LIMITS AND SCALING OF THE RADIATIVE COEFFICIENT

1. From absorption to emission

Let α(E) be the net band-to-band absorption coefficient at photon energy E, with stimulated emission subtracted. The medium is isotropic and weakly absorbing, with real refractive index nr. Its photon mode density times group velocity is 8π nr²E²/(h³c²) per unit energy, and each mode holds 1/(exp(E/kT) − 1) photons at equilibrium. Spontaneous emission balances net absorption:

B ni² = (8π/(h³c²)) ∫ nr² α(E) E²/(exp(E/kT) − 1) dE

Nondegenerate carriers, thermalised at T within each band, scale this rate by np/ni². The internal emission rate is therefore Bnp, before reabsorption.

2. Dimensions

Take a model indirect semiconductor with gap Eg, one phonon energy P < Eg, and unbound carriers in parabolic bands, both of density-of-states mass m. With N = 1/(exp(P/kT) − 1),

α = A[N(E − Eg + P)² + (N + 1)(E − Eg − P)²],

where each square is set to zero below its threshold. A, nr, Eg, P and m are independent of T, and nr of E.

Pause: which combination has the dimension of B?

AEg² is an inverse length and h³/(c²m³) is length⁴/time, so their product is volume/time.

For Eg − P ≫ kT, replace the Planck factor by exp(−E/kT). A threshold Et then contributes

∫ (E − Et)²E² exp(−E/kT) dE = 2(kT)³ exp(−Et/kT)[Et² + 6kT Et + 12(kT)²].

Divide by ni² = 4(2πmkT/h²)³ exp(−Eg/kT). With τ = kT/Eg and q = P/Eg,

B = B₀F, B₀ = nr²AEg²h³/(2π²c²m³)
F = (1 + q² + 6τ + 12τ²) coth(q/2τ) − q(2 + 6τ).

B scales as nr², A and m⁻³, with no crossover in these parameters.

3. Cold or warm?

Pause: does B vanish on cooling?

Cold, τ ≪ q and τ ≪ 1 − q: coth → 1, so F ≈ (1 − q)² + 6τ(1 − q). B tends to a constant.

Warm, q ≪ τ ≪ 1: coth y ≈ 1/y + y/3, so F ≈ (2τ/q)[1 + 6τ + q²/(12τ²)]. B grows as T to leading order.

The asymptotes 1 and 2τ/q of the coth cross at kT = P/2.

4. Threshold against kT

For one threshold, put x = Et/kT. The emission integral is proportional to

J(x) = ∫₀^∞ u²(x + u)²/(exp(x + u) − 1) du.

Pause: what survives as x → 0?

Large x: J ≈ exp(−x)(2x² + 12x).
Small x: J ≈ 24ζ(5) − 2π⁴x/15.

The first corrections equal their leading terms in size at x = 6 and x = 1.92, which marks the crossover range. The small-x form describes equilibrium emission; the formula for B in section 2 used large x.

5. Numbers at 100 K

Assumed model parameters: Eg = 1.16 eV, P = 60 meV, nr = 3.5, A = 3000 cm⁻¹ eV⁻², m = 1 free-electron mass.

Pause: which side of the phonon crossover is this?

The crossover lies at 348 K, so the model is on the cold side.

The plot below shows F against temperature at fixed Eg = 1.16 eV and P = 60 meV, with the cold and warm expansions of section 3. The full F leaves the cold expansion well below the marked crossover at kT = P/2, and above that mark it stays close to the warm expansion. On cooling, the warm expansion turns upward and fails, while F levels off.

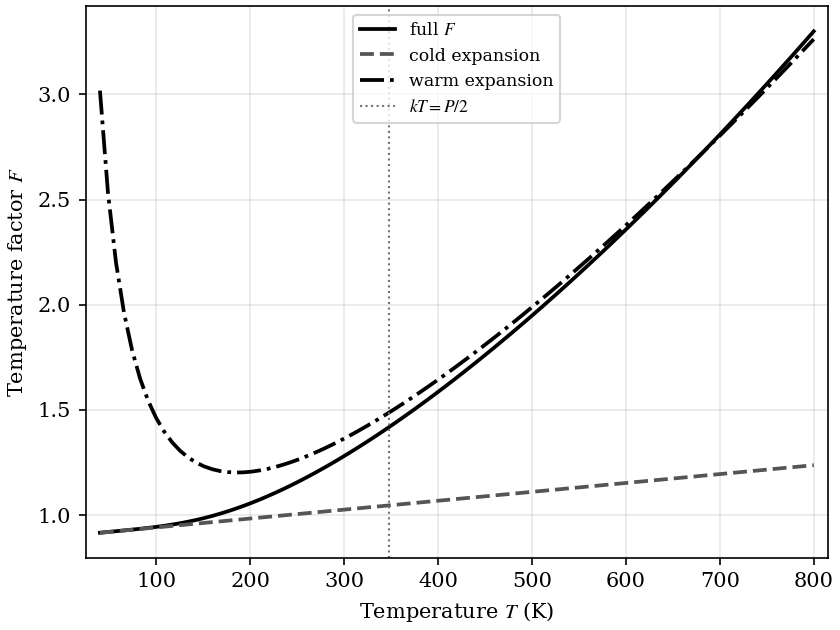

F = 0.9441; the cold expansion gives 0.9415
B = 1.01 × 10⁻¹⁵ cm³/s
For n = p = 10¹⁵ cm⁻³: Bnp = 1.01 × 10¹⁵ cm⁻³ s⁻¹

At fixed n and p, replacing B by its zero-temperature limit multiplies the model's band-edge emission rate by 0.952.